**Question: Which root of the square-root terminator should I take?**

I model a semi-infinite Au chain with one orthonormal orbital and one non-interacting electron per atom, equal on-site energies $a$, and nearest-neighbour hopping of assumed size $b$ = 1.5 eV. For the end atom I want $T(z)=\langle 1|(z-H)^{-1}|1\rangle$, the density of states per spin $n(E)=-\operatorname{Im}T(E+i0)/\pi$, and the zero-temperature bond energy

$$U=2\int_{-\infty}^{E_F}(E-a)\,n(E)\,dE .$$

My equation for $T$ has two roots. Does the choice matter?

**Answer**

Yes: the wrong root reverses the signs of $n$ and $U$.

Removing the end atom leaves an identical chain, so with $x=z-a$, block inversion of $z-H$ gives

$$T=\frac{1}{x-b^2T}. \tag{1}$$

Its roots are

$$T_\pm=\frac{x\pm s}{2b^2},\qquad s=\sqrt{x-2b}\,\sqrt{x+2b},$$

with each square root principal. Then $s$ is analytic off the real segment $|x|\le 2b$, equals $i\sqrt{4b^2-x^2}$ just above it, and satisfies $s/x\to1$ at infinity. Either root gives a density confined to this segment and symmetric about $a$, so half filling puts $E_F=a$.

**A wrong attempt**

1. "Both roots solve (1), so take $T=T_+$."
2. Inside the band, $n_+(E)=-\sqrt{4b^2-(E-a)^2}/(2\pi b^2)$.
3. Since $\int_{-2b}^{0}x\sqrt{4b^2-x^2}\,dx=-8b^3/3$, the bond energy is $U_+=+8b/(3\pi)$ = 1.27 eV. This is wrong.

**The symptom**

A local density of states is a sum of delta functions weighted by squared amplitudes: it is non-negative and integrates to 1. But $n_+$ is negative and integrates to $-1$. Also, $E-a$ is negative for the occupied states, so $U$ cannot be positive.

**The faulty line**

Line 1 treats a necessary condition as sufficient. Because $H$ is bounded, at large $|x|$ the resolvent has the moment expansion

$$T=\sum_{k\ge0}\frac{\mu_k}{x^{k+1}},\qquad \mu_k=\langle1|(H-a)^k|1\rangle .$$

Normalisation gives $\mu_0=1$, so $T$ must decay as $1/x$. Instead, $T_+$ grows as $x/b^2$.

**The mended derivation**

Using $x^2-s^2=4b^2$,

$$T_-=\frac{x-s}{2b^2}=\frac{2}{x+s}=\frac1x+\frac{b^2}{x^3}+\frac{2b^4}{x^5}+\dots$$

This decays correctly, and its coefficients count the closed walks from the end atom: one of two hops, two of four hops. The roots meet only at $x=\pm2b$, so by analyticity $T=T_-$ throughout the upper half-plane. Hence

$$\boxed{n(E)=\frac{\sqrt{4b^2-(E-a)^2}}{2\pi b^2}},\qquad |E-a|\le2b,$$

and the integral in line 3 gives $U=-8b/(3\pi)$.

The band is $a\pm2b$. A constant tail representing a single band of width $W$ therefore needs $a_\infty$ at the band centre and $b_\infty=W/4$.

If you write $s$ as $\sqrt{x^2-4b^2}$, keep the branch defined above. The principal value of this single root equals $-s$ for $\operatorname{Re}x<0$, which brings back $T_+$ there.

**Size of the error**

For the model chain, with its assumed hopping and $W$ = 6 eV:

| Quantity | Wrong root | Correct root |
|---|---|---|
| $n(a)$ in eV⁻¹ | −0.212 | 0.212 |
| $T(a+3b)$ in eV⁻¹ | 1.75 | 0.255 |
| $U$ in eV | 1.27 | −1.27 |

At $a+3b$, outside the band, the wrong $T$ has the right sign but is too large by a factor of 6.85. The end atom's bond energy is too high by $16b/(3\pi)$ = 2.55 eV, twice its true magnitude.

The two roots share the value $1/b$ at the band edge $E=a+2b$ and then separate: $T_-$ falls towards the required $1/x$, while $T_+$ climbs towards $x/b^2$. The plot shows both above the band, where they are real, for $b$ = 1.5 eV. The vertical line marks $E=a+3b$, where they take the tabulated values 0.255 and 1.75 eV⁻¹ respectively.

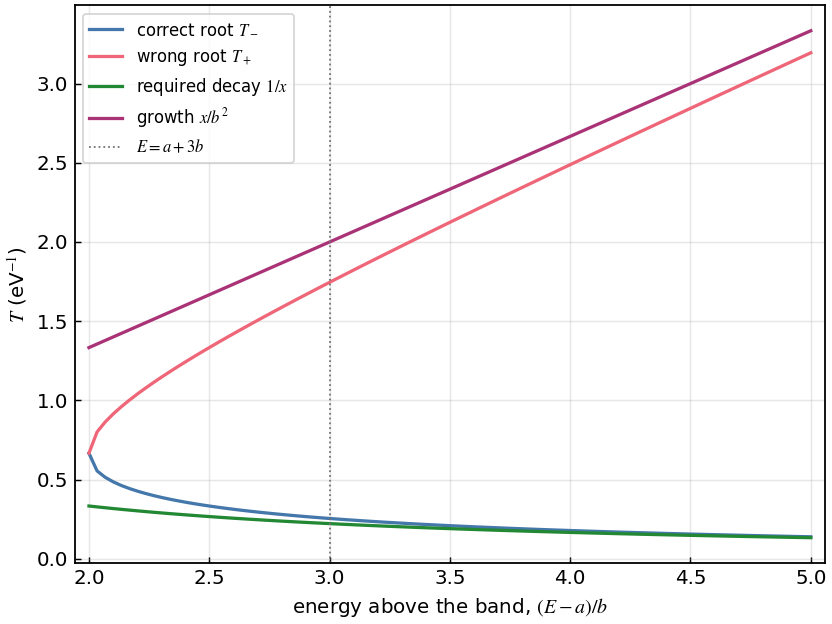

